# Elovich uptake from a linearly rising adsorption barrier

## Result

Let $\theta$ be the fraction of reactive surface sites converted by water to hydroxylated sites. If the barrier rises with conversion as $E_0+w\theta$, with $w>0$, and site depletion is neglected, then

$$\theta(t)=\frac{k_BT}{w}\ln\!\left(1+\frac{w\,k_0\,p\,t}{k_BT}\right),\qquad k_0=A\,e^{-E_0/k_BT}.$$

Here $k_0$ is the zero-coverage rate constant per unit pressure and $p$ is the water pressure.

**Premises.** The surface is flat and uniform, $T$ and $p$ are constant during the pulse, the reaction is irreversible and first order in $p$, and $\theta(0)=0$. The prefactor $A$ is independent of temperature and coverage, and $E_0>0$. Energies are per site.

## Dimensional analysis

The five quantities $w$, $k_BT$, $k_0$, $p$ and $t$ contain three independent dimensions: energy, pressure and time. They form two dimensionless groups,

$$a=\frac{w}{k_BT},\qquad x=k_0pt .$$

The rate law reduces these to one group. With $u=ax$ and $y=a\theta$, every uptake curve becomes

$$y=\ln(1+u).$$

Pressure and time enter through the product $pt$, so halving $p$ and doubling $t$ leaves $\theta$ unchanged.

## Regimes and leading corrections

Define $X=Apt$ and $u_0=wX/k_BT$, so that $u=u_0e^{-E_0/k_BT}$. In each row the other parameters are fixed.

| Parameter | Small value | Large value | Crossover $u=1$ |
|---|---|---|---|
| $t$, $p$ or $k_0$ | $x-\frac{1}{2}ax^2$ | $\frac{1}{a}\left[\ln(ax)+\frac{1}{ax}\right]$ | $k_0pt=k_BT/w$ |
| $w$ | $x-\frac{wx^2}{2k_BT}$ | $\frac{k_BT}{w}\left[\ln\frac{wx}{k_BT}+\frac{k_BT}{wx}\right]$ | $w=k_BT/x$ |
| $E_0$ | $\frac{1}{a}\ln(1+u_0)-\frac{E_0}{w}\frac{u_0}{1+u_0}$ | $x(1-\frac{1}{2}u)$ | $E_0=k_BT\ln u_0$, if $u_0>1$ |
| $T$ | $x(1-\frac{1}{2}u)$ | $X\left[1-\frac{E_0+wX/2}{k_BT}\right]$ | roots of $u(T)=1$ |

In the logarithmic regime, $u\gg1$, the leading term can be written

$$E_0+w\theta\simeq k_BT\ln u_0 .$$

Doubling the exposure $pt$ then adds $(k_BT/w)\ln2$ to the coverage.

## Where the crossovers lie

The rate is $k_0p/(1+u)$. It has fallen to half its initial value at $u=1$, which defines the crossover time

$$t_c=\frac{k_BT}{w\,k_0\,p}.$$

The local exponent of the uptake curve is

$$n=\frac{d\ln\theta}{d\ln t}=\frac{u}{(1+u)\ln(1+u)}.$$

It falls from 1 towards 0 and passes 1/2 at $u=3.92$. For a relative tolerance of 0.1, the linear law $\theta=x$ holds up to $u=0.206$, and the logarithmic law $\theta=a^{-1}\ln u$ holds from $u=5.06$ upwards.

The plot below shows the reduced coverage $y=a\theta$ against $u$, with the limiting laws $y=u$ and $y=\ln u$; in these variables no other parameter remains to be fixed. The Elovich curve leaves the linear law as $u$ grows and approaches the logarithmic law from above. At the crossover $u=1$ it lies clearly apart from both, and below that point the logarithmic law gives negative coverages.

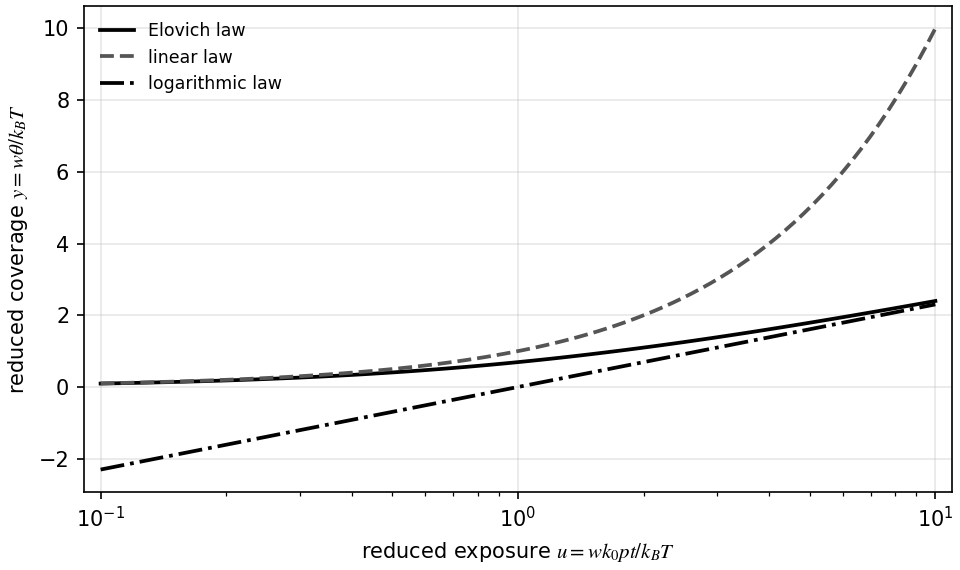

For temperature, put $z=E_0/k_BT$ and $\Lambda=wApt/E_0$. Then

$$u=\Lambda z e^{-z},$$

with its maximum $\Lambda/e$ at $k_BT=E_0$. If $\Lambda<e$, no temperature gives $u=1$. If $\Lambda>e$, there are two crossovers, one on each side of $k_BT=E_0$. Both temperature limits are therefore linear in exposure. The high-temperature entry represents a coverage under the stated premises when $X\ll1$.

## Numbers for a model water pulse on alumina

The model takes $T=473$ K and $p=10$ Pa. Its assumed parameters are $E_0=0.3$ eV, $w=0.6$ eV and $A=3000$ Pa$^{-1}$ s$^{-1}$. The results belong to this model. They give $k_BT=40.8$ meV, $a=14.7$, $k_0=1.91$ Pa$^{-1}$ s$^{-1}$ and $t_c=3.56$ ms.

The last column includes first-order site depletion, a factor $1-\theta$ in the rate.

| $t$ (ms) | $u$ | Elovich $\theta$ | Linear law | Logarithmic law | With depletion |
|---|---|---|---|---|---|
| 0.5 | 0.140 | 0.00893 | 0.00954 | −0.133 | 0.00889 |
| 10 | 2.81 | 0.0909 | 0.191 | 0.0702 | 0.0881 |
| 1000 | 281 | 0.383 | 19.1 | 0.383 | 0.359 |

At the stated tolerance, the first row lies in the linear regime, the second between the regimes and the third in the logarithmic regime. The negative coverage in the first row and the linear-law coverage above 1 in the third come from using a limiting law outside its regime.

For the 10 ms pulse, changing one parameter at a time puts the crossover at:

- $p=3.56$ Pa;
- $w=0.214$ eV;
- $E_0=0.342$ eV;
- $T=408$ K, on the side $k_BT<E_0$.

## Proofs

**Uptake law.** The premises give

$$\frac{d\theta}{dt}=k_0p\,e^{-a\theta}.$$

Separating variables and integrating from the bare surface,

$$\int_0^\theta e^{aq}\,dq=\frac{e^{a\theta}-1}{a}=k_0pt=x .$$

Solving for $\theta$ gives the stated result. Substituting $e^{-a\theta}=1/(1+u)$ gives the rate.

**Exposure and $w$ limits.** For $s>0$, $1-s<1/(1+s)<1$. Integration from 0 to $u$ gives

$$u-\frac{u^2}{2}<\ln(1+u)<u .$$

The next term in the expansion of $\ln(1+u)$ is of order $u^3$, so $-u^2/2$ is the leading correction. For large $u$, write

$$\ln(1+u)=\ln u+\ln\!\left(1+\frac1u\right)=\ln u+\frac1u+O(u^{-2}).$$

Division by $a$ gives the first two rows of the regime table. The doubling increment is $a^{-1}\ln[(1+2u)/(1+u)]$, which tends to $a^{-1}\ln2$.

**Barrier limits.** Since $\partial u/\partial E_0=-u/k_BT$,

$$\frac{\partial\theta}{\partial E_0}=-\frac{1}{w}\frac{u}{1+u}.$$

Evaluation at $E_0=0$ gives the small-barrier correction. A large $E_0$ makes $u$ small and returns the linear expansion.

**Temperature limits.** As $T\to0$, the exponential drives $u=u_0e^{-E_0/k_BT}$ to zero. As $T\to\infty$, $u_0$ tends to zero. In the second limit,

$$x=X\left(1-\frac{E_0}{k_BT}+\cdots\right),\qquad \frac{ax^2}{2}=\frac{wX^2}{2k_BT}+\cdots,$$

and their difference is the table entry. The maximum of $u$ follows from $d\ln u/dz=1/z-1$.

**Exponent and tolerances.** With $y=\ln(1+u)$, $n=(1-e^{-y})/y$ is the mean of $e^{-s}$ over $0<s<y$, so it decreases with $y$. Likewise, $\ln(1+u)/u$ is the mean of $1/(1+s)$ over $0<s<u$, so the relative error of the linear law grows with $u$. For $u>1$, the relative error of the logarithmic law is $\ln(1+1/u)/\ln(1+u)$, which decreases with $u$. Each tolerance therefore has one threshold.

**Site depletion.** Replace the rate by $k_0p(1-\varepsilon\theta)e^{-a\theta}$, where $\varepsilon=1$ is first-order depletion. To first order in $\varepsilon$,

$$x=\frac{e^{a\theta}-1}{a}+\varepsilon\left[\frac{\theta e^{a\theta}}{a}-\frac{e^{a\theta}-1}{a^2}\right].$$

At fixed $x$, dividing the bracket by $e^{a\theta}$ gives the coverage shift

$$\delta\theta=-\frac{\varepsilon}{a^2}\left[\ln(1+u)-\frac{u}{1+u}\right],\qquad \frac{\delta\theta}{\theta}=-\varepsilon\,\frac{1-n}{a}.$$

For $\varepsilon=1$ there is also a bound without expansion. Let $\theta_d$ be the coverage with depletion. Since $1\le1/(1-q)\le1/(1-\theta_d)$ for $0\le q\le\theta_d$,

$$\frac{e^{a\theta_d}-1}{a}\le x\le\frac{e^{a\theta_d}-1}{a(1-\theta_d)}.$$

The right inequality gives $1+u(1-\theta_d)\le e^{a\theta_d}$. Because $(1-\theta_d)(1+u)\le1+u(1-\theta_d)$, it follows that

$$0\le\theta-\theta_d\le-\frac{\ln(1-\theta_d)}{a}.$$

For the 1000 ms pulse the calculated reduction is 0.0240, the first-order estimate is 0.0214, and the upper bound is 0.0302.